Appendix: Response of the flux trapped in a thin-walled superconducting tube

Question

A model superconducting film of thickness d = 20 nm coats a quartz fibre of diameter 10 µm and forms a long tube of radius R = 5.0 µm. Its penetration depth at low temperature is assumed to be λ = 150 nm. The tube holds one fluxoid quantum, n = 1, in zero applied field. How does the flux Φ in the bore respond to each of the following changes, made one at a time from this base state with n kept at 1?

(a) The film thickness is halved.
(b) The fibre diameter is doubled.
(c) The tube is warmed to 0.8 of its critical temperature Tc.
(d) A field of 0.01 mT is applied along the axis, parallel to the trapped flux.
(e) The film thickness is raised to 200 nm.

Except in (c), λ is held fixed.

The result to be used

Let e > 0, so that a Cooper pair carries the charge −2e, and let θ be minus the phase of the pair wave function. With Φ₀ = h/2e, local London electrodynamics with uniform λ gives the supercurrent density

J = (1/μ₀λ²) [(Φ₀/2π) ∇θ − A].   (1)

Integrate (1) around a closed loop in the wall, counterclockwise about the axis. The wave function is single-valued, so θ changes by 2πn, with n an integer. The loop integral of A is the enclosed flux. Hence

Φ + μ₀λ² ∮ J·dl = nΦ₀.   (2)

The left side is the fluxoid. It is the fluxoid that is quantised, while Φ is one of its two parts.

Take d ≪ λ and d ≪ R, so that J is uniform across the wall and the flux within the wall is neglected. Let the fibre have permeability μ₀. The wall then carries the current Jd per unit length of tube. For a long tube, Ampère's law relates the bore field B to the applied axial field Bₐ by B − Bₐ = μ₀Jd. With Φ = πR²B and Φₐ = πR²Bₐ, equation (2) becomes

Φ + β(Φ − Φₐ) = nΦ₀,   β = 2λ²/(Rd),

and therefore

Φ = (nΦ₀ + βΦₐ)/(1 + β).   (3)

In zero applied field Φ = nΦ₀/(1 + β), which tends to nΦ₀ when Rd ≫ λ². The number β is then the ratio of the current term in (2) to the flux term. Equivalently, it is the ratio of the kinetic to the magnetic inductance of the tube.

Prediction by reasoning

In zero field everything depends on β. If a change multiplies β by a factor g, it multiplies Φ by (1 + β)/(1 + gβ). This factor lies between 1 and 1/g, which fixes the sign and bounds the size before any number is inserted.

(a) Halving d doubles β. A given current per unit length now requires twice the density, so the current term takes a larger share of the fixed fluxoid. The flux falls, but by less than half.

(b) Doubling R halves β. The magnetic inductance grows as R² and the kinetic inductance as R, so the flux term gains. The flux rises, but by less than a factor of 2. The bore area grows fourfold, so the bore field falls to between one quarter and one half of its former value.

(c) Warming lengthens λ. Assume the two-fluid law λ²(T) = λ²/(1 − t⁴), with t = T/Tc. Then g = 1/(1 − t⁴) > 1, and the flux falls although no fluxoid quantum leaves the tube. Since β depends on the temperature and n is unchanged, cooling restores the flux.

(d) By (3), the applied field adds βΦₐ/(1 + β) to the flux. The sign is positive and the addition is smaller than Φₐ, because the wall current changes so as to oppose part of it. The wall current is proportional to Φ − Φₐ = (Φ₀ − Φₐ)/(1 + β). It therefore decreases as the field rises and vanishes at Φₐ = Φ₀, where Φ = Φ₀ for every β.

(e) The new thickness exceeds λ, so the uniform-current premise has to be dropped. Keep d ≪ R, treat the wall as flat, and let x be the depth from its inner surface. The London equation B″ = B/λ², with B = 0 at x = d, gives

B(x) = B(0) sinh[(d − x)/λ]/sinh(d/λ).

At the inner surface μ₀J = −B′(0) = [B(0)/λ] coth(d/λ). Applying (2) to a loop on that surface replaces β by

β′ = (2λ/R) coth(d/λ).   (4)

For d ≪ λ this returns β. Since coth(d/λ) decreases with d, thickening the film raises the bore flux. Since coth(d/λ) > 1, the bore flux stays below Φ₀/(1 + 2λ/R), however large d/λ becomes within the premise d ≪ R.

Calculation

Base state. Here Φ₀ = 2.07 × 10⁻¹⁵ V s and β = 0.450, so Φ = 0.690 Φ₀ and the bore field is 0.0182 mT. Equation (4) exceeds β by 0.59 percent at this thickness, which measures the error of the uniform-current premise in β.

(a) With d = 10 nm, β = 0.900 and Φ = 0.526 Φ₀. The flux is multiplied by 0.763, within the predicted range from 1/2 to 1.

(b) With a diameter of 20 µm, β = 0.225 and Φ = 0.816 Φ₀. The flux is multiplied by 1.18, while the bore field drops to 0.00537 mT, which is 0.296 of its base value.

(c) At t = 0.8 the factor is g = 1.69, so β = 0.762 and Φ = 0.567 Φ₀. The flux is multiplied by 0.823, above the lower bound 1/g = 0.590.

(d) The applied flux is Φₐ = 0.380 Φ₀. Equation (3) gives Φ = 0.808 Φ₀, a rise of 0.118 Φ₀. The fraction of the applied flux that appears in the bore as an addition is β/(1 + β) = 0.310. The wall current vanishes at an applied field of 0.0263 mT.

(e) With d = 200 nm, equation (4) gives β′ = 0.0690 and Φ = 0.935 Φ₀. Using (3) outside its premise would have given 0.957 Φ₀. The upper bound 1/(1 + 2λ/R) is 0.943.

The bore flux Φ in units of Φ₀ is plotted against the film thickness d for n = 1 in zero applied field, with R = 5.0 µm and λ = 150 nm held fixed. The uniform-current result (3) and the flat-wall result from (4) agree for thin films and separate as d approaches λ. Equation (3) crosses the upper bound at d = λ, whereas the flat-wall result levels off below it.

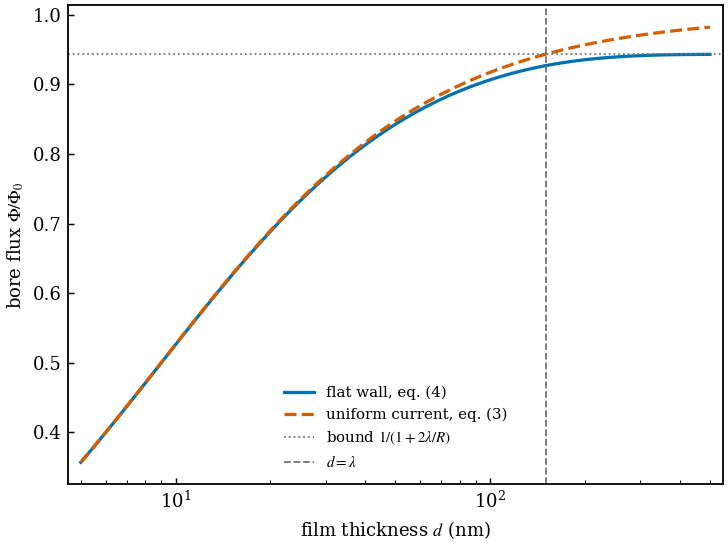

Where the missing flux lies

In (a) to (c) the difference between Φ and Φ₀ is the current term of (2), and the flux in the wall is neglected. A wall with λ ≪ d ≪ R behaves differently. The field inside it is B(0) exp(−x/λ), so the wall contains the flux 2πRλB(0) = (2λ/R)Φ. Adding this to the bore flux Φ = Φ₀/(1 + 2λ/R) gives Φ₀. A loop deep in such a wall, where J vanishes, thus encloses one full flux quantum, while a loop on the inner surface encloses less.

Summary of the responses

Bore flux in units of Φ₀, for n = 1:

Base state: 0.690
(a) Thickness halved: 0.526, a fall
(b) Diameter doubled: 0.816, a rise
(c) Warmed to 0.8 Tc: 0.567, a fall
(d) Parallel field of 0.01 mT: 0.808, a rise
(e) Thickness of 200 nm: 0.935, a rise

Halving the thickness and doubling the diameter together leaves Rd, and with it β and the zero-field flux in (3), unchanged.